# Reduced matrix element of $C^k$ between spinor spherical harmonics

## Conventions and claim

I write $[j]=2j+1$. A nonzero integer $\kappa$ with sign $s$ fixes $j=|\kappa|-\tfrac12$ and $l=j+s/2$. I use Condon–Shortley phases and couple the orbital momentum first, the spin second:

$$
\Omega_{\kappa m}=\sum_{\mu=\pm1/2}\langle l,m-\mu;\tfrac12,\mu|jm\rangle\,Y_{l,m-\mu}\,\chi_\mu . \tag{1}
$$

The $\chi_\mu$ are orthonormal spin states quantised along $z$. The Clebsch–Gordan coefficients are

$$
\langle l,m-\mu;\tfrac12,\mu|jm\rangle=\eta_\mu\sqrt{\frac{\kappa+\frac12-2\mu m}{2\kappa+1}},\qquad \eta_{1/2}=-s,\quad \eta_{-1/2}=1 . \tag{2}
$$

For zero orbital projection this becomes

$$
\langle l,0;\tfrac12,\mu|j\mu\rangle=\eta_\mu\sqrt{\frac{[j]}{2[l]}} . \tag{3}
$$

The operator is $C^k_q=\sqrt{4\pi/[k]}\,Y_{kq}$ times the unit matrix in spin space. I define its reduced element by

$$
M\equiv\int\Omega_{\kappa_am_a}^\dagger C^k_q\,\Omega_{\kappa_bm_b}\,d\hat r
=(-1)^{j_a-m_a}\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle . \tag{4}
$$

I want to prove

$$
\boxed{\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle=(-1)^{j_a+1/2}\sqrt{[j_a][j_b]}\;W\,\Pi} \tag{5}
$$

where

$$
W=\begin{pmatrix}j_a&j_b&k\\-\frac12&\frac12&0\end{pmatrix},\qquad
\Pi=\frac{1+(-1)^{l_a+k+l_b}}{2}.
$$

Throughout I use the symmetries of the 3j symbol. A cyclic permutation of columns leaves it unchanged. An exchange of two columns, or a reversal of all projections, multiplies it by $-1$ raised to the sum of the upper row.

## Route 1: quantise the spin along the radius

My plan is to evaluate the spinor at the pole, carry it to any direction by a rotation, and integrate over rotations.

**At the pole.** Since $Y_{ln}(\hat z)=\delta_{n0}\sqrt{[l]/4\pi}$, equations (1) and (3) give

$$
\Omega_{\kappa\lambda}(\hat z)=\eta_\lambda\sqrt{\frac{[j]}{8\pi}}\;\chi_\lambda,\qquad \lambda=\pm\tfrac12 ,
$$

and zero for the other projections. The orbital momentum has dropped out of the magnitude and survives in the sign $\eta_{1/2}$.

**In any direction.** Let $R$ have Euler angles $(\phi,\theta,\gamma)$, so that $R\hat z=\hat r$, and define

$$
D^j_{mm'}(R)=\langle jm|e^{-i\phi J_z}e^{-i\theta J_y}e^{-i\gamma J_z}|jm'\rangle .
$$

The functions (1) form a standard basis of angular momentum $j$. For any rotation $S$ and direction $\hat n$ they therefore obey

$$
D^{1/2}(S)\,\Omega_{\kappa m}(S^{-1}\hat n)=\sum_{m'}D^j_{m'm}(S)\,\Omega_{\kappa m'}(\hat n).
$$

I put $S=R^{-1}$ and $\hat n=\hat z$, and use unitarity:

$$
\Omega_{\kappa m}(\hat r)=\sqrt{\frac{[j]}{8\pi}}\sum_{\lambda=\pm1/2}\eta_\lambda\,D^{j*}_{m\lambda}(R)\,\xi_\lambda,\qquad \xi_\lambda=D^{1/2}(R)\chi_\lambda . \tag{6}
$$

The $\xi_\lambda$ are orthonormal and satisfy $\boldsymbol\sigma\cdot\hat r\,\xi_\lambda=2\lambda\,\xi_\lambda$. The same argument without spin gives $C^k_q=D^{k*}_{q0}(R)$.

**The integral.** Orthonormality of the $\xi_\lambda$ leaves a single sum:

$$
M=\frac{\sqrt{[j_a][j_b]}}{8\pi}\sum_\lambda\eta^a_\lambda\eta^b_\lambda\int D^{j_a}_{m_a\lambda}\,D^{k*}_{q0}\,D^{j_b*}_{m_b\lambda}\,d\hat r .
$$

The angle $\gamma$ cancels in each integrand, so the integral over the sphere is $4\pi$ times the average over the rotation group. I substitute $D^{j_a}_{m_a\lambda}=(-1)^{m_a-\lambda}D^{j_a*}_{-m_a,-\lambda}$. The group average of three rotation matrices is the product of two 3j symbols, one for the row indices and one for the column indices. The integral is then

$$
4\pi(-1)^{m_a-\lambda}\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}\begin{pmatrix}j_a&k&j_b\\-\lambda&0&\lambda\end{pmatrix}.
$$

Because $j_a-m_a$ is an integer, $(-1)^{m_a-\lambda}=(-1)^{j_a-m_a}(-1)^{j_a-\lambda}$. The dependence on the projections now has the form (4), and I read off

$$
\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle=\frac{\sqrt{[j_a][j_b]}}{2}\sum_\lambda(-1)^{j_a-\lambda}\eta^a_\lambda\eta^b_\lambda\begin{pmatrix}j_a&k&j_b\\-\lambda&0&\lambda\end{pmatrix}. \tag{7}
$$

**The two terms.** For $\lambda=-\tfrac12$ the 3j symbol equals $W$, since one column exchange and one reversal give phases that cancel. For $\lambda=+\tfrac12$ it equals $(-1)^{j_a+j_b+k}W$, and $\eta^a_\lambda\eta^b_\lambda=s_as_b$. Hence

$$
\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle=(-1)^{j_a+1/2}\sqrt{[j_a][j_b]}\;W\;\frac{1-s_as_b(-1)^{j_a+j_b+k}}{2}.
$$

From $l=j+s/2$ I have $s=(-1)^{l-j-1/2}$, so $s_as_b(-1)^{j_a+j_b+k}=-(-1)^{l_a+k+l_b}$. The last factor is $\Pi$, and (5) follows.

## Route 2: keep the spin along $z$ and recouple

Here I do the orbital integral first and remove the spin by Racah algebra. I need the contraction identity

$$
\begin{aligned}
&\begin{pmatrix}J_1&J_2&J_3\\M_1&M_2&M_3\end{pmatrix}\begin{Bmatrix}J_1&J_2&J_3\\L_1&L_2&L_3\end{Bmatrix}
=\sum_{\nu_1\nu_2\nu_3}(-1)^{L_1+L_2+L_3+\nu_1+\nu_2+\nu_3}\\
&\qquad\times\begin{pmatrix}J_1&L_2&L_3\\M_1&\nu_2&-\nu_3\end{pmatrix}\begin{pmatrix}L_1&J_2&L_3\\-\nu_1&M_2&\nu_3\end{pmatrix}\begin{pmatrix}L_1&L_2&J_3\\\nu_1&-\nu_2&M_3\end{pmatrix},
\end{aligned} \tag{8}
$$

which I shall use once in each direction.

**The orbital integral.** Gaunt's formula for three spherical harmonics reads

$$
\langle l_an_a|C^k_q|l_bn_b\rangle=(-1)^{l_a-n_a}\begin{pmatrix}l_a&k&l_b\\-n_a&q&n_b\end{pmatrix}A,\qquad
A=(-1)^{l_a}\sqrt{[l_a][l_b]}\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}.
$$

I insert (1) into $M$ and convert the coupling coefficients with

$$
\langle l,n;\tfrac12,\mu|jm\rangle=(-1)^{l-1/2+m}\sqrt{[j]}\begin{pmatrix}l&\frac12&j\\n&\mu&-m\end{pmatrix}. \tag{9}
$$

The operator does not act on spin, so both spinors carry the same $\mu$. With $n_a=m_a-\mu$ and $n_b=m_b-\mu$,

$$
M=A\sqrt{[j_a][j_b]}\sum_\mu(-1)^p\begin{pmatrix}l_a&\frac12&j_a\\n_a&\mu&-m_a\end{pmatrix}\begin{pmatrix}l_a&k&l_b\\-n_a&q&n_b\end{pmatrix}\begin{pmatrix}l_b&\frac12&j_b\\n_b&\mu&-m_b\end{pmatrix},
$$

where $p=(l_a-\tfrac12+m_a)+(l_b-\tfrac12+m_b)+(l_a-n_a)$.

**Summing over spin.** In (8) I choose $J_i=(j_a,k,j_b)$, $M_i=(-m_a,q,m_b)$, $L_i=(l_b,\tfrac12,l_a)$ and $\nu_i=(-n_b,\mu,-n_a)$. I exchange the outer columns in the first two symbols on its right side and reverse the projections in the third. They become the three symbols in $M$, with the phase exponent

$$
p'=(l_a+l_b+\tfrac12+\mu-n_a-n_b)+(j_a+\tfrac12+l_a)+(l_a+k+l_b)+(l_b+\tfrac12+j_b).
$$

The difference of the two integer exponents is

$$
p'-p=(j_a-m_a)+(l_a+j_b+k+\tfrac12)+2(l_b-n_b+1).
$$

Its parity is independent of $\mu$, so the relative sign leaves the sum. The first bracket supplies the phase in (4), and $(-1)^{l_a}$ cancels against the phase in $A$. Thus

$$
\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle=(-1)^{j_b+k+1/2}\sqrt{[j_a][j_b][l_a][l_b]}\;T,\qquad
T=\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}\begin{Bmatrix}l_a&k&l_b\\j_b&\frac12&j_a\end{Bmatrix}. \tag{10}
$$

To write the 6j symbol this way I exchanged its outer columns and then the upper and lower entries in both of them. Each operation leaves it unchanged.

**Removing the orbital momenta.** The product $T$ is itself the left side of (8), now with $J_i=(l_a,k,l_b)$, $M_i=0$ and $L_i=(j_b,\tfrac12,j_a)$. The vanishing $M_i$ force the three $\nu_i$ to share one value $\nu=\pm\tfrac12$:

$$
T=\sum_\nu(-1)^{j_a+j_b+1/2+3\nu}\begin{pmatrix}l_a&\frac12&j_a\\0&\nu&-\nu\end{pmatrix}\begin{pmatrix}j_b&k&j_a\\-\nu&0&\nu\end{pmatrix}\begin{pmatrix}j_b&\frac12&l_b\\\nu&-\nu&0\end{pmatrix}.
$$

For $\nu=-\tfrac12$ the middle symbol is a cyclic permutation of $W$. The outer ones follow from (3) and (9), for either sign of $\kappa$:

$$
\begin{pmatrix}l&\frac12&j\\0&-\frac12&\frac12\end{pmatrix}=\begin{pmatrix}j&\frac12&l\\-\frac12&\frac12&0\end{pmatrix}=\frac{(-1)^{l+1}}{\sqrt{2[l]}} .
$$

Going to $\nu=+\tfrac12$ changes the explicit sign and reverses the projections in all three symbols. This multiplies the term by $(-1)^{3+l_a+l_b+k+1+2j_a+2j_b}=(-1)^{l_a+k+l_b}$. The two terms add to

$$
T=(-1)^{j_a+j_b-1+l_a+l_b}\,\frac{W\,\Pi}{\sqrt{[l_a][l_b]}} . \tag{11}
$$

In (10) the factors $[l_a][l_b]$ now cancel, and the total phase exponent is

$$
(j_a+\tfrac12)+(2j_b-1)+(l_a+k+l_b).
$$

The second bracket is even, and the third is even whenever $\Pi\neq0$. I recover (5).

## One angular factor for both components

Reversing $\kappa$ keeps $j$ and changes $l$ by one. Reversing both $\kappa_a$ and $\kappa_b$ therefore preserves $W$ and $\Pi$:

$$
\langle-\kappa_a\Vert C^k\Vert-\kappa_b\rangle=\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle . \tag{12}
$$

Route 1 gives a stronger statement. Reversing $\kappa$ multiplies $\eta_\lambda$ by $-2\lambda$, so (6) yields $\Omega_{-\kappa m}=-\boldsymbol\sigma\cdot\hat r\,\Omega_{\kappa m}$. Since $\boldsymbol\sigma\cdot\hat r$ is Hermitian and squares to one, the two angular overlap densities agree in every direction, before integration.

I take central-field Dirac spinors with real radial functions $G$ and $F$,

$$
\psi_a=\frac1r\begin{pmatrix}G_a\,\Omega_{\kappa_am_a}\\ iF_a\,\Omega_{-\kappa_am_a}\end{pmatrix}.
$$

For a radial function $V(r)$ multiplying the four-dimensional unit matrix, (12) gives

$$
\langle\psi_a|V\,C^k_q|\psi_b\rangle=M\int_0^\infty V\,(G_aG_b+F_aF_b)\,dr , \tag{13}
$$

provided the radial integral exists. Each term in the multipole expansion of $1/r_{12}$ has this form for each electron. The direct and exchange Coulomb integrals of the self-consistent field thus carry a common angular factor for large and small components.

## The Er $4f_{5/2}$–$4f_{7/2}$ pair

I treat the two subshells as central-field spinors with $\kappa_a=3$ and $\kappa_b=-4$. The large components have $l_a=l_b=3$. The small components have $\kappa=-3$ and $4$, with orbital momenta $2$ and $4$. The triangle condition in $W$ requires $1\le k\le6$, and $\Pi$ selects $k=2,4,6$.

For a check by direct integration I take $m_a=m_b=\tfrac12$, $q=0$ and $x=\cos\theta$. In terms of Legendre polynomials,

$$
Y_{l0}=\sqrt{\frac{[l]}{4\pi}}\,P_l,\qquad Y_{l1}=-\sqrt{\frac{[l]}{4\pi l(l+1)}}\,\sin\theta\,P_l'\,e^{i\phi}.
$$

Equations (1) and (2) then give

$$
\rho(x)\equiv2\pi\,\Omega^\dagger_{3,1/2}\Omega_{-4,1/2}=\sqrt3\left[\frac{1-x^2}{12}\,(P_3')^2-P_3^2\right].
$$

The small components give $\sqrt3\,[(1-x^2)P_2'P_4'/12-P_2P_4]$, which is the same polynomial. The phase in (4) is $+1$ here, so

$$
\langle3\Vert C^k\Vert-4\rangle=\int_{-1}^1\rho\,P_k\,dx\Bigg/\begin{pmatrix}\frac52&k&\frac72\\-\frac12&0&\frac12\end{pmatrix}. \tag{14}
$$

| $k$ | Closed form (5) | Recoupling (10), large | Recoupling (10), small | Integral (14) |
|---|---|---|---|---|
| 2 | 0.47809 | 0.47809 | 0.47809 | 0.47809 |
| 4 | -0.72075 | -0.72075 | -0.72075 | -0.72075 |
| 6 | 1.18262 | 1.18262 | 1.18262 | 1.18262 |

These numbers depend on the angular labels alone. The nuclear charge of Er enters (13) through the radial functions.

The integral (14) serves both components because their angular overlap densities agree in every direction. I plot $\rho(x)$ at $m_a=m_b=\tfrac12$ for the large and the small components, together with the spin-up ($\mu=+\tfrac12$) term of each, $-\sqrt3\,P_3^2$ and $-\sqrt3\,P_2P_4$. These terms differ, but once the spin-down terms are added the two totals fall on a single curve.

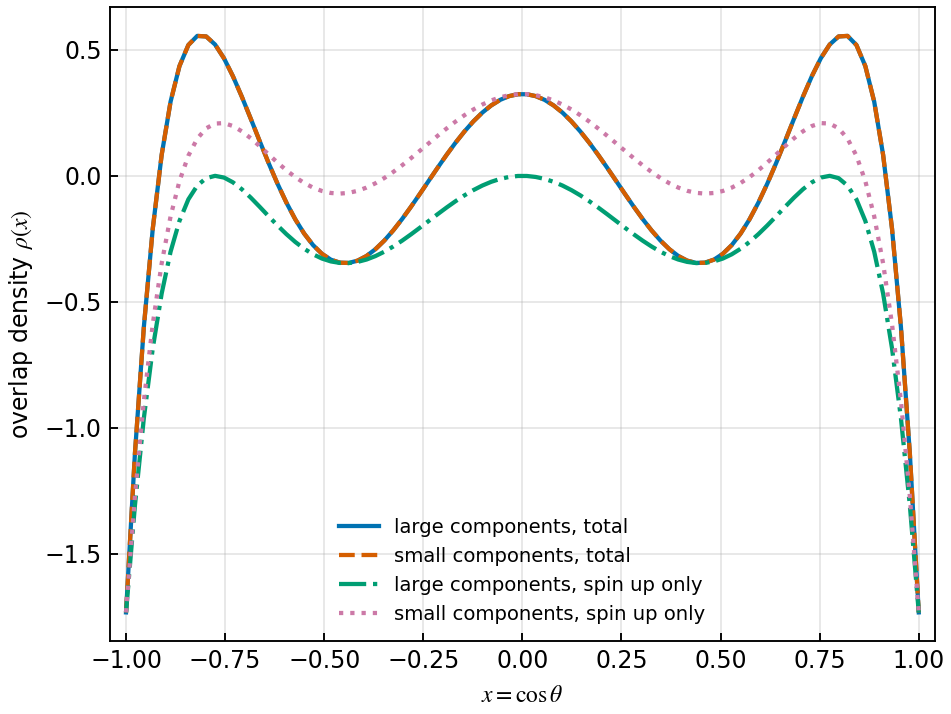

Orthogonality of the 3j symbols checks the normalisation. It gives $\sum_k[k]W^2=1$ and, between the projection pairs $(-\tfrac12,\tfrac12)$ and $(\tfrac12,-\tfrac12)$, also $\sum_k(-1)^k[k]W^2=0$. Each parity of $k$ therefore carries half the sum:

$$
\sum_k[k]\,\langle\kappa_a\Vert C^k\Vert\kappa_b\rangle^2=\tfrac12[j_a][j_b].
$$

The right side is 24 for this pair, and the three tabulated elements give 24.000.

## What each route assumes

**Both routes** use the definitions (1) and (4), the coefficients (3), the 3j symmetries and an operator that is the unit matrix in spin space. Neither uses a radial equation or an intermediate result of the other. Both produce the factorisation (4) in the course of the calculation. The coupling order is a premise of the sign: coupling spin first multiplies each spinor by $(-1)^{l+1/2-j}=-s$, and hence the reduced element by $s_as_b$. That would reverse all the tabulated signs.

**Route 1** assumes the transformation law of a standard angular momentum basis, the value of $Y_{ln}$ at the pole, and the conjugation rule and triple-product average of the rotation matrices. It needs no 6j symbol. The parity rule arises because the two radial spin projections contribute equal magnitudes, which add or cancel.

**Route 2** assumes Gaunt's formula, the contraction identity (8) and the 6j symmetries. It needs no rotated spin frame. The parity rule is already present in the orbital factor $A$, whose 3j symbol equals its own negative for odd $l_a+k+l_b$. This route establishes the equality of the large- and small-component integrals, while Route 1 also establishes the equality of their integrands.